Electron-stimulated desorption floor of an ionisation gauge

In a hot-cathode ionisation gauge, electrons from a filament cross the gas, ionise some of it and end on a positive grid. A collector gathers the ions, and the controller converts the collector current into a pressure. An electron that lands on the grid can also eject an atom adsorbed there, either as a neutral or as an ion; this is electron-stimulated desorption (ESD). A desorbed ion that reaches the collector is counted as if it came from the gas, so the display shows the true pressure plus a false one. The false pressure follows from the number of atoms on the grid, and that number follows from a balance between adsorption and desorption.

1. Premises and symbols

The elementary charge is e and Boltzmann's constant is k. Currents are magnitudes, and a flux is a number of particles per area and time.

P1. Gas. There is one species, an ideal gas of molecular mass m, temperature T, pressure p and number density n = p/(kT). Every element of the grid is exposed to its Maxwell velocity distribution. The chamber sets p in the gauge, whatever the grid takes up or releases.

P2. Sites. The grid has surface area A and N₀ equivalent sites per area, each holding one atom or none. The occupied fraction θ, the coverage, is uniform.

P3. Adsorption. A molecule that strikes the grid sticks with probability s(1 − θ), where s is a constant with 0 < s ≤ 1. Its ν atoms then fill ν sites. The arrival flux F counts atoms, so it is ν times the flux of molecules.

P4. Electrons. The emission current I_e ends on the grid, evenly spread, and each electron strikes once, at a fixed energy. The electron flux is therefore J = I_e/(eA).

P5. Desorption. Each adsorbed atom is removed at the rate Q_t J, independently of the others. The total cross section Q_t covers neutrals and ions together. The part Q_i J of this rate yields singly charged positive ions, with 0 < Q_i ≤ Q_t. Both cross sections are constants. No other process fills or empties sites; thermal desorption and solution in the metal are set to zero.

P6. Gas ionisation. An electron travels a mean path L through the gas, with a path-averaged cross section σ for making a singly charged ion, and nσL ≪ 1. A fraction η of these ions is collected.

P7. Collection. A fraction f > 0 of the desorbed ions is collected, and no current other than these two ion currents reaches the collector. The quantities f, η, σ and L do not depend on p, θ or I_e. The controller is calibrated for the gas ions of the species present.

2. The arrival flux

Let u be the component of a molecule's velocity towards a surface element of the grid. By P1 its distribution is

g(u) = √(m/(2πkT)) exp(−mu²/(2kT)).

A molecule with u > 0 reaches the element within a time dt if it starts within a distance u dt of it. The molecules in the interval du thus contribute n u g(u) du to the flux. The integral of u exp(−mu²/(2kT)) from 0 to ∞ is kT/m, so the flux of molecules is

n ∫₀^∞ u g(u) du = n √(kT/(2πm)) = p/√(2πmkT).

Each molecule brings ν atoms, which gives

F = κp, with κ = ν/√(2πmkT).   (1)

3. The gas signal and the displayed pressure

By P6 one electron makes nσL ions, of which ηnσL are collected. Electrons and ions carry charges of equal magnitude, so the gas-ion current is I_g = ηnσL I_e. Inserting n = p/(kT),

I_g = S I_e p, with S = ησL/(kT).   (2)

The sensitivity S has the dimension of an inverse pressure. A controller calibrated as in P7 divides the whole collector current I_col by S I_e and displays

p_ind = I_col/(S I_e).   (3)

If I_col consists of I_g alone, (2) and (3) give p_ind = p.

4. The coverage of the grid

A unit area of grid holds N₀θ atoms. By P3 it gains sF(1 − θ) atoms per unit time. By P5 each atom present leaves at the rate Q_t J, so the area loses N₀θQ_t J atoms per unit time. The total cross section enters here because a site is emptied whether its atom leaves charged or neutral. The balance is

N₀ dθ/dt = sF(1 − θ) − N₀Q_t Jθ.   (4)

Hold p and I_e constant. Dividing by N₀ and collecting the terms in θ gives

dθ/dt = sF/N₀ − θ/τ, with 1/τ = sF/N₀ + Q_t J.   (5)

The right side vanishes at θ = τsF/N₀. This is the steady coverage,

θ_ss = sF/(sF + N₀Q_t J).   (6)

With (6), equation (5) reads d(θ − θ_ss)/dt = −(θ − θ_ss)/τ. Starting from a coverage θ₀ at t = 0, its solution is

θ(t) = θ_ss + (θ₀ − θ_ss) exp(−t/τ).   (7)

Every initial coverage therefore relaxes to θ_ss with the time constant τ. Since θ(t) lies between θ₀ and θ_ss, it stays between 0 and 1.

5. The false pressure

The grid holds AN₀θ atoms, and each is emitted as an ion at the rate Q_i J. A fraction f of the ions delivers a charge e to the collector. The desorbed-ion current is thus

I_d = e f AN₀θ Q_i J = f N₀Q_i θ I_e,   (8)

where the second form uses eAJ = I_e from P4. By P7, I_col = I_g + I_d. Putting (2) and (8) into (3) gives

p_ind = p + p_f, with p_f = f N₀Q_i θ/S.   (9)

The false pressure p_f is largest on a full grid, where it takes the saturation value

p_sat = f N₀Q_i/S,   (10)

so that p_f = p_sat θ at every instant. The emission current has cancelled from (9), because both ion currents are proportional to it. It affects the reading through θ alone. A sudden change of I_e therefore leaves the reading unchanged at first, and the reading then moves with the coverage according to (7).

In the steady state, (6) and (9) give the result

p_f = (f N₀Q_i/S) · sF/(sF + N₀Q_t J).   (11)

Equation (9) holds under P1 to P7. Equation (11) requires in addition that p and I_e have been constant for a time long compared with τ.

6. When the steady reading has a floor

By (1) and (6), the steady coverage is 1/2 at the pressure

p_h = N₀Q_t J/(sκ).   (12)

Define the reduced pressure x = p/p_h and the ratio

G = p_sat/p_h = f Q_i sκ/(S Q_t J).   (13)

Then θ_ss = x/(1 + x), and the steady reading is

p_ind = p + p_sat p/(p + p_h) = p_h [x + Gx/(1 + x)].   (14)

For p ≫ p_h the grid is nearly full and p_ind ≈ p + p_sat: the error is a constant offset. If also p ≪ p_sat, the display stays near p_sat while the true pressure changes. Both conditions can be met together when G ≫ 1.

For p ≪ p_h the grid is nearly empty, and (14) becomes p_ind ≈ (1 + G)p: the error is a constant factor. In this limit atoms stick at the rate sF per area and leave at the same rate, a fraction Q_i/Q_t of them as ions. The desorbed-ion current is then efAsFQ_i/Q_t, which contains neither N₀ nor J. The steady reading thus goes to zero with p, and the floor is a plateau between two ranges in which the reading is proportional to the pressure.

To locate the plateau, use the logarithmic slope β = d(ln p_ind)/d(ln p), the fractional change of the reading per fractional change of the pressure. Write y = 1 + x. From (14), dp_ind/dp = 1 + G/y² and p_ind/p = 1 + G/y. Their quotient is

β = (y² + G)/[y(y + G)].   (15)

The slope tends to 1 both for y → 1 and for y → ∞. Differentiating,

dβ/dy = G(y² − 2y − G)/[y²(y + G)²].

For y > 1 this changes sign once, from negative to positive, at y = 1 + r, where r = √(1 + G). Using G = (r − 1)(r + 1), at that point y² + G = 2r(1 + r) and y + G = r(1 + r). The smallest slope is therefore

β_min = 2/(1 + √(1 + G)), at p = p_h √(1 + G).   (16)

Setting x = r in (14) gives the reading at this flattest point: p_h[r + r(r − 1)] = p_h(1 + G) = p_sat + p_h.

As a convention, we say that the gauge is on its floor where β < 1/2. By (15) this is the condition y² − Gy + 2G < 0. The quadratic has two distinct real roots when G > 8, and the floor then extends between the pressures

p± = p_h [G/2 − 1 ± (1/2)√(G² − 8G)].   (17)

For G ≤ 8 there is no such range. By (13) and P4, G is inversely proportional to I_e, so the steady reading has a floor when the emission current is below

I_crit = eA f Q_i sκ/(8 S Q_t).   (18)

7. The floor after a fall in pressure

The coverage cannot follow a sudden fall in pressure, because (7) limits how fast it changes. Suppose the grid has coverage θ₀ and the gas is removed at t = 0. Then F = 0, θ_ss = 0 and 1/τ = Q_t J, so (7) and (9) give

p_ind = p_sat θ₀ exp(−Q_t Jt).   (19)

For times short compared with 1/(Q_t J), the gauge shows about p_sat θ₀ in an empty chamber, whatever the value of G. The electron charge delivered during one decay time is I_e/(Q_t J) = eA/Q_t. It does not depend on the current, so raising I_e shortens the decay in inverse proportion.

At a nonzero pressure, multiplying (7) by p_sat shows that the false pressure relaxes from its initial value p_f0 to the steady value p_fss given by (11). It passes a level p_L between the two at the time

t_L = τ ln[(p_f0 − p_fss)/(p_L − p_fss)].   (20)

8. Recovering the true pressure

At fixed p, equation (11) can be written p_f = p_sat/(1 + I_e/I_h), where I_h = eAsF/(N₀Q_t) is the current that gives half coverage. Hence 1/(p_ind − p) = (1 + I_e/I_h)/p_sat is a linear function of I_e.

Take steady readings R₁, R₂ and R₃ at the currents I₁, I₂ = cI₁ and I₃ = c²I₁, with c > 1. Since I₃ − I₂ = c(I₂ − I₁), linearity requires

1/(R₃ − p) − 1/(R₂ − p) = c [1/(R₂ − p) − 1/(R₁ − p)].

Define the positive differences D₁ = R₁ − R₂ and D₂ = R₂ − R₃. Putting each side over a common denominator and cancelling R₂ − p gives D₂(R₁ − p) = cD₁(R₃ − p). This is linear in p, with the solution

p = (cD₁R₃ − D₂R₁)/(cD₁ − D₂).   (21)

The denominator is positive, because R₁ − p > R₃ − p > 0 implies D₂ < cD₁. Under P1 to P7, three steady readings thus give the true pressure without knowledge of f, s, N₀ or the cross sections.

9. A sticking law that needs two empty sites

Suppose that a diatomic molecule needs two empty sites and that sites are occupied independently. The probability in P3 is then replaced by s(1 − θ)². Equations (8) to (10) are unchanged, since they do not use the sticking law. The steady balance becomes x(1 − θ)² = θ, with the same x as before. The two roots of this quadratic are positive and have product 1, so the coverage is the smaller one:

θ_ss = 2x/[1 + 2x + √(1 + 4x)].   (22)

This tends to x for small x and to 1 for large x. The low-pressure factor 1 + G and the high-pressure offset p_sat are therefore the same for both sticking laws.

10. Numerical illustration: hydrogen on a tungsten grid

Consider a molecular-beam epitaxy (MBE) chamber holding H₂, of mass 2.016 amu, at T = 300 K and a true pressure p = 5 × 10⁻⁸ Pa. The tungsten grid is represented by a model that obeys P1 to P7. All of the following parameters are assumed, so the results belong to the model and are not properties of tungsten:

Atoms adsorbed per molecule: ν = 2
Grid area: A = 1 cm²
Site density: N₀ = 10¹⁵ cm⁻²
Sticking probability on the empty grid: s = 0.2
Total cross section: Q_t = 10⁻¹⁹ cm²
Ionic cross section: Q_i = 10⁻²¹ cm²
Collected fraction of desorbed ions: f = 0.02
Sensitivity for H₂: S = 0.04 Pa⁻¹

Equation (1) gives an arrival flux F = 1.07 × 10¹² atoms per cm² per second. Equation (10) gives p_sat = 5.00 × 10⁻⁷ Pa, which is 10 times the true pressure. By (18) the steady reading has a floor for emission currents below 0.429 mA.

For three emission currents in the ratio c = 10, the formulas of sections 4 to 6 give these values:

I_e (mA) | 0.1 | 1.0 | 10
J (cm⁻² s⁻¹) | 6.24 × 10¹⁴ | 6.24 × 10¹⁵ | 6.24 × 10¹⁶
p_h (Pa) | 1.46 × 10⁻⁸ | 1.46 × 10⁻⁷ | 1.46 × 10⁻⁶
G | 34.3 | 3.43 | 0.343
β_min | 0.288 | 0.644 | 0.926
θ_ss | 0.774 | 0.256 | 0.0332
τ (s) | 3610 | 1190 | 155
p_f (Pa) | 3.87 × 10⁻⁷ | 1.28 × 10⁻⁷ | 1.66 × 10⁻⁸
p_ind (Pa) | 4.37 × 10⁻⁷ | 1.78 × 10⁻⁷ | 6.66 × 10⁻⁸
p_ind/p | 8.74 | 3.56 | 1.33

At the lowest current G exceeds 8. By (17) the floor extends from 1.65 × 10⁻⁸ Pa to 4.54 × 10⁻⁷ Pa, a range that contains the chamber pressure. Across it the true pressure changes by a factor of 27.5 and the reading by a factor of 3.33. With the two-site law (22), the coverage at this current would be 0.587 and the false pressure 2.93 × 10⁻⁷ Pa, still above the true pressure.

At the middle current G is below 8, so there is no floor, yet the false pressure still exceeds the true one. At the highest current it is smaller than the true pressure. Inserting the three unrounded readings into (21) returns 5.00 × 10⁻⁸ Pa, the pressure in the chamber.

Over what range of pressure does the display fail to follow the gas? The plot shows the steady reading (14) against the true pressure for the three emission currents, with T = 300 K and the assumed parameters held fixed: each curve lies a factor 1 + G above the line p_ind = p at low pressure and joins it for p ≫ p_sat. At 0.1 mA the reading flattens near p_sat into the floor between p₋ and p₊, at 1.0 mA only a shoulder remains, and at 10 mA the curve stays close to the line throughout.

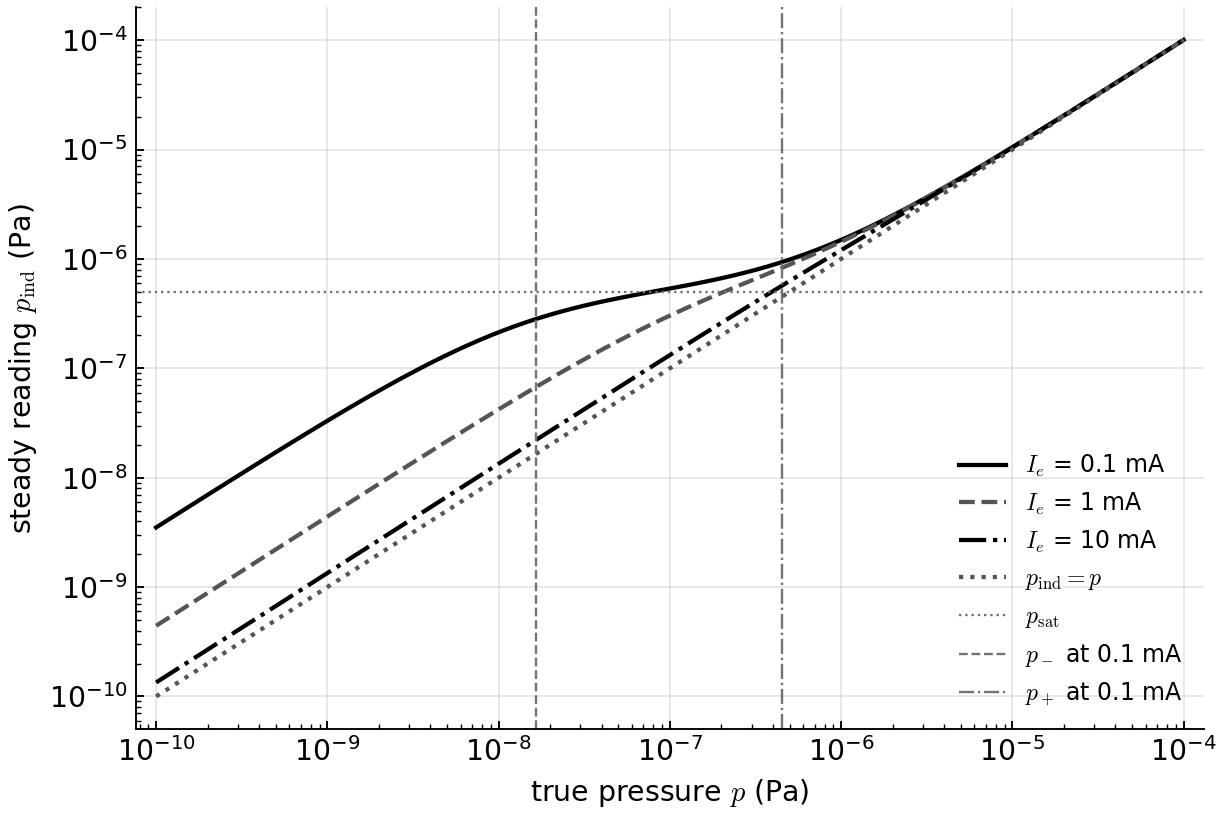

Finally, let the gauge settle at the lowest current and then switch it to the highest. The display initially stays at 4.37 × 10⁻⁷ Pa. By (20) with p_L = p, the false pressure falls to the level of the true pressure after 373 s. The display then approaches 6.66 × 10⁻⁸ Pa, of which 1.66 × 10⁻⁸ Pa is due to ions desorbed from the grid.